Office hours: one H atom of H₂O located from the constants of HDO

WRONG ATTEMPT FIRST

Lecturer: The attempt you are about to read out is wrong. It ends at a bond angle of 131°, and the model behind the data has 105°. Let me state the model. H₂O is a rigid planar molecule with an assumed O–H length of 1.00 Å and an assumed H–O–H angle of 105°. Replacing one H by D leaves the geometry unchanged. The masses are 1.007825 u for H, 2.014102 u for D and 15.994915 u for O, where u is the atomic mass unit. The origin is the centre of mass of H₂O. The x axis runs parallel to the line joining the H atoms, y runs along the symmetry axis from O towards them, and z is normal to the plane.

The rotational constants are given as wavenumbers, B = h/(8π²cI), and a prime marks HDO:

H₂O: B_x = 25.412 cm⁻¹, B_y = 13.288 cm⁻¹
HDO: B_x′ = 21.410 cm⁻¹, B_y′ = 8.3327 cm⁻¹

In both species the label x belongs to the smaller of the two in-plane moments.

Student: I invert the constants to get moments of inertia:

I_x = 0.6634 u Å², I_y = 1.269 u Å²
I_x′ = 0.7874 u Å², I_y′ = 2.023 u Å²

The changes are ΔI_x = I_x′ − I_x = 0.1240 u Å² and ΔI_y = I_y′ − I_y = 0.7544 u Å². With M the mass of H₂O and Δm the mass of D minus that of H, the shift of the centre of mass is covered by

μ = MΔm/(M + Δm) = 0.9530 u.

Then comes the step you call wrong:

(W) I_y′ = I_y + μx² and I_x′ = I_x + μy².   [WRONG]

It gives x = √(ΔI_y/μ) = 0.890 Å and y = √(ΔI_x/μ) = 0.361 Å.   [WRONG]

The first-moment condition m_O y_O + 2m_H y = 0 puts the H atoms at a height y − y_O = yM/m_O above O. The bond length becomes 0.978 Å and the angle 131°.   [WRONG]

THE SYMPTOM

Student: I have a check in my favour, though. For a planar molecule I_z = I_x + I_y, so ΔI_z = ΔI_x + ΔI_y. My coordinates satisfy μ(x² + y²) = ΔI_z, and the distance from the centre of mass is 0.960 Å, the same as in your model. Doesn't that support (W)?

Lecturer: It tests the sum of the squares. Any amount moved from y² to x² passes the same check. Test the split instead. O lies on the y axis, so the parent's moment about that axis comes from the two H atoms: I_y = 2m_H x². What does your x give?

Student: 1.596 u Å², against 1.269 u Å² from the constant of H₂O.

Lecturer: And about the x axis, I_x = 2m_H y² + m_O y_O² = 2m_H y²M/m_O. Your y gives 0.2953 u Å², against 0.6634 u Å². The first moment is too large and the second too small. That is the symptom: the structure fails to return the parent moments from which it was derived.

THE FAULTY LINE

Student: Which half of (W) is faulty? The added mass does sit at distance |x| from the y axis.

Lecturer: Both halves are. The right-hand sides are correct moments of HDO about axes parallel to the old x and y. The left-hand sides are moments about the principal axes of HDO, which point elsewhere. (W) equates diagonal elements of a matrix with its eigenvalues.

Student: Then show me the matrix, including why μ appears in it.

THE MENDED DERIVATION

Lecturer: Keep the origin at the centre of mass of H₂O and add Δm at (x, y). About this origin the added mass contributes Δm y² to the xx element, Δm x² to the yy element and −Δm xy to the xy element. The new centre of mass lies at Δm/(M + Δm) times (x, y). By the parallel-axis theorem, moving the origin there subtracts the same three expressions with Δm replaced by (M + Δm)[Δm/(M + Δm)]² = Δm²/(M + Δm). What remains is the factor Δm − Δm²/(M + Δm) = μ. Hence, for HDO,

T_xx = I_x + μy²
T_yy = I_y + μx²
T_xy = −μxy

The xz and yz elements vanish because the atom has z = 0 and z is a principal axis of the parent. Therefore ΔI_z = μ(x² + y²).

Student: So I need the eigenvalues of a 2 × 2 matrix. Must I solve the quadratic equation?

Lecturer: The trace and the determinant suffice. The trace gives

(1) ΔI_x + ΔI_y = μ(x² + y²).

In the determinant the terms μ²x²y² cancel:

I_x′I_y′ = (I_x + μy²)(I_y + μx²) − μ²x²y² = I_xI_y + μ(I_x x² + I_y y²).

Insert I_x′ = I_x + ΔI_x and I_y′ = I_y + ΔI_y:

(2) I_x ΔI_y + I_y ΔI_x + ΔI_x ΔI_y = μ(I_x x² + I_y y²).

Now subtract I_y times (1) from (2).

Student: The terms in y² and the terms I_y ΔI_x drop out. That leaves

ΔI_y (I_x − I_y + ΔI_x) = μx²(I_x − I_y).

Lecturer: Divide by μ(I_x − I_y), which requires I_x ≠ I_y. Subtracting I_x times (1) gives the partner equation in the same way:

(3) x² = (ΔI_y/μ)[1 + ΔI_x/(I_x − I_y)]
(4) y² = (ΔI_x/μ)[1 + ΔI_y/(I_y − I_x)]

These are Kraitchman's equations for an atom in a principal plane. Your attempt replaced both brackets by 1.

Student: With the data, the bracket in (3) is 0.795 and the one in (4) is 2.25. I now get |x| = 0.793 Å and |y| = 0.541 Å. The bond length is 1 Å and the angle 105°.

Lecturer: That is the model's geometry. The equations give squares, so the signs come from elsewhere. Here the mirror symmetry of H₂O puts the two H atoms at +x and −x, and the direction chosen for the y axis makes y positive.

HOW FAR THE AXES TURN

Student: You say the brackets account for a rotation, but no angle appears in them. Where is it?

Lecturer: Let θ be the angle from the old x axis to the new one, positive towards +y. The xy element vanishes in the new axes if tan 2θ = 2T_xy/(T_xx − T_yy), so

(5) tan 2θ = 2μxy/[(I_y − I_x) + μ(x² − y²)].

For D at positive x and y the model gives θ = 20.7°. For D on the other H site, xy and θ change sign while the moments stay the same.

Student: Can I get my error directly from θ?

Lecturer: Yes. The denominator of (5) is positive here, so take θ between −45° and 45°. The new y axis points along (−sin θ, cos θ). The second row of the eigenvalue equation reads −T_xy sin θ + T_yy cos θ = I_y′ cos θ, which gives

I_y′ = I_y + μx² + μxy tan θ.

The trace is fixed, so I_x′ = I_x + μy² − μxy tan θ. Your attempt therefore returned

(6) x² + xy tan θ in place of x², and y² − xy tan θ in place of y².

The shift cancels in the sum, which is why your check on the distance passed.

Student: If the added mass were small, wouldn't my shortcut be good enough?

Lecturer: Hold the geometry and the parent moments fixed and let μ go to zero. Then (5) gives tan θ → μxy/(I_y − I_x), and the error in x² tends to μx²y²/(I_y − I_x). It vanishes in proportion to μ. For HDO this leading term is 0.290 Å², while the full error from (6) is 0.162 Å². Here the leading term overestimates the error, so use (3) and (4) as they stand.

The two curves leave zero with the same slope, and then the full error bends away below the straight line of the leading term. They show the error of your shortcut in x² against μ, with the O–H length held at 1.00 Å, the H–O–H angle at 105° and the parent moments fixed. The vertical line marks HDO, at μ = 0.953 u, where the two are already well apart.

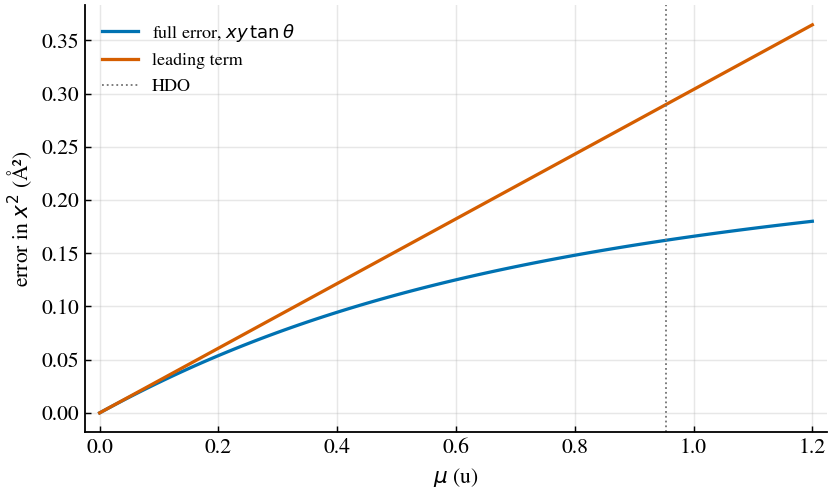

Student: One more objection. I chose which HDO moment to call I_x′. If the axes turn, how do I know that I chose correctly?

Lecturer: Rewrite (3) with the moments themselves:

x² = (I_x′ − I_y)(I_y′ − I_y)/[μ(I_x − I_y)].

Exchanging I_x′ and I_y′ changes nothing, and the same holds for (4). Your shortcut lacks this symmetry. With the labels exchanged it would give x² = (I_x′ − I_y)/μ = −0.505 Å², a negative square.

OFF-AXIS ATOM OF A SYMMETRIC TOP

Student: A symmetric top has two equal moments. Doesn't the denominator vanish?

Lecturer: It depends on which two moments enter. Let z now be the symmetry axis, with parent moments I_∥ about z and I_⊥ about every perpendicular axis through the centre of mass. You may then turn x until the substituted atom lies in the xz plane, at distance ρ from the axis and height z. The derivation used a principal plane containing the atom and never required the other atoms to lie in it. With ΔI_x = I_x′ − I_⊥ and ΔI_z = I_z′ − I_∥,

(7) ρ² = (ΔI_z/μ)[1 + ΔI_x/(I_⊥ − I_∥)]
(8) z² = (ΔI_x/μ)[1 + ΔI_z/(I_∥ − I_⊥)]

The condition is I_∥ ≠ I_⊥. The equal pair never meets in a denominator.

Student: And if I have I_⊥ of the parent but not I_∥?

Lecturer: The third moment of the substituted species, about the normal to the xz plane, is I_y′ = I_⊥ + μ(ρ² + z²). The trace in the plane is I_x′ + I_z′ = I_⊥ + I_∥ + μ(ρ² + z²). Subtract, and I_∥ = I_x′ + I_z′ − I_y′. The three moments of the substituted species supply the missing one.

SIZE OF THE ERROR FOR H₂O → HDO

Student: Then here is the damage from leaving out the brackets, within the rigid model:

|x|: 0.890 Å instead of 0.793 Å, too large by 12.1 %
|y|: 0.361 Å instead of 0.541 Å, too small by 33.3 %
O–H length: 0.978 Å instead of 1 Å, too small by 2.20 %
H–O–H angle: 131° instead of 105°, too large by 25.9°

Lecturer: The relative error of the bond length is smaller than that of either coordinate, because the excess in x² and the deficit in y² partly cancel in it. In the angle they act in the same direction: a larger x and a smaller height above O both open it.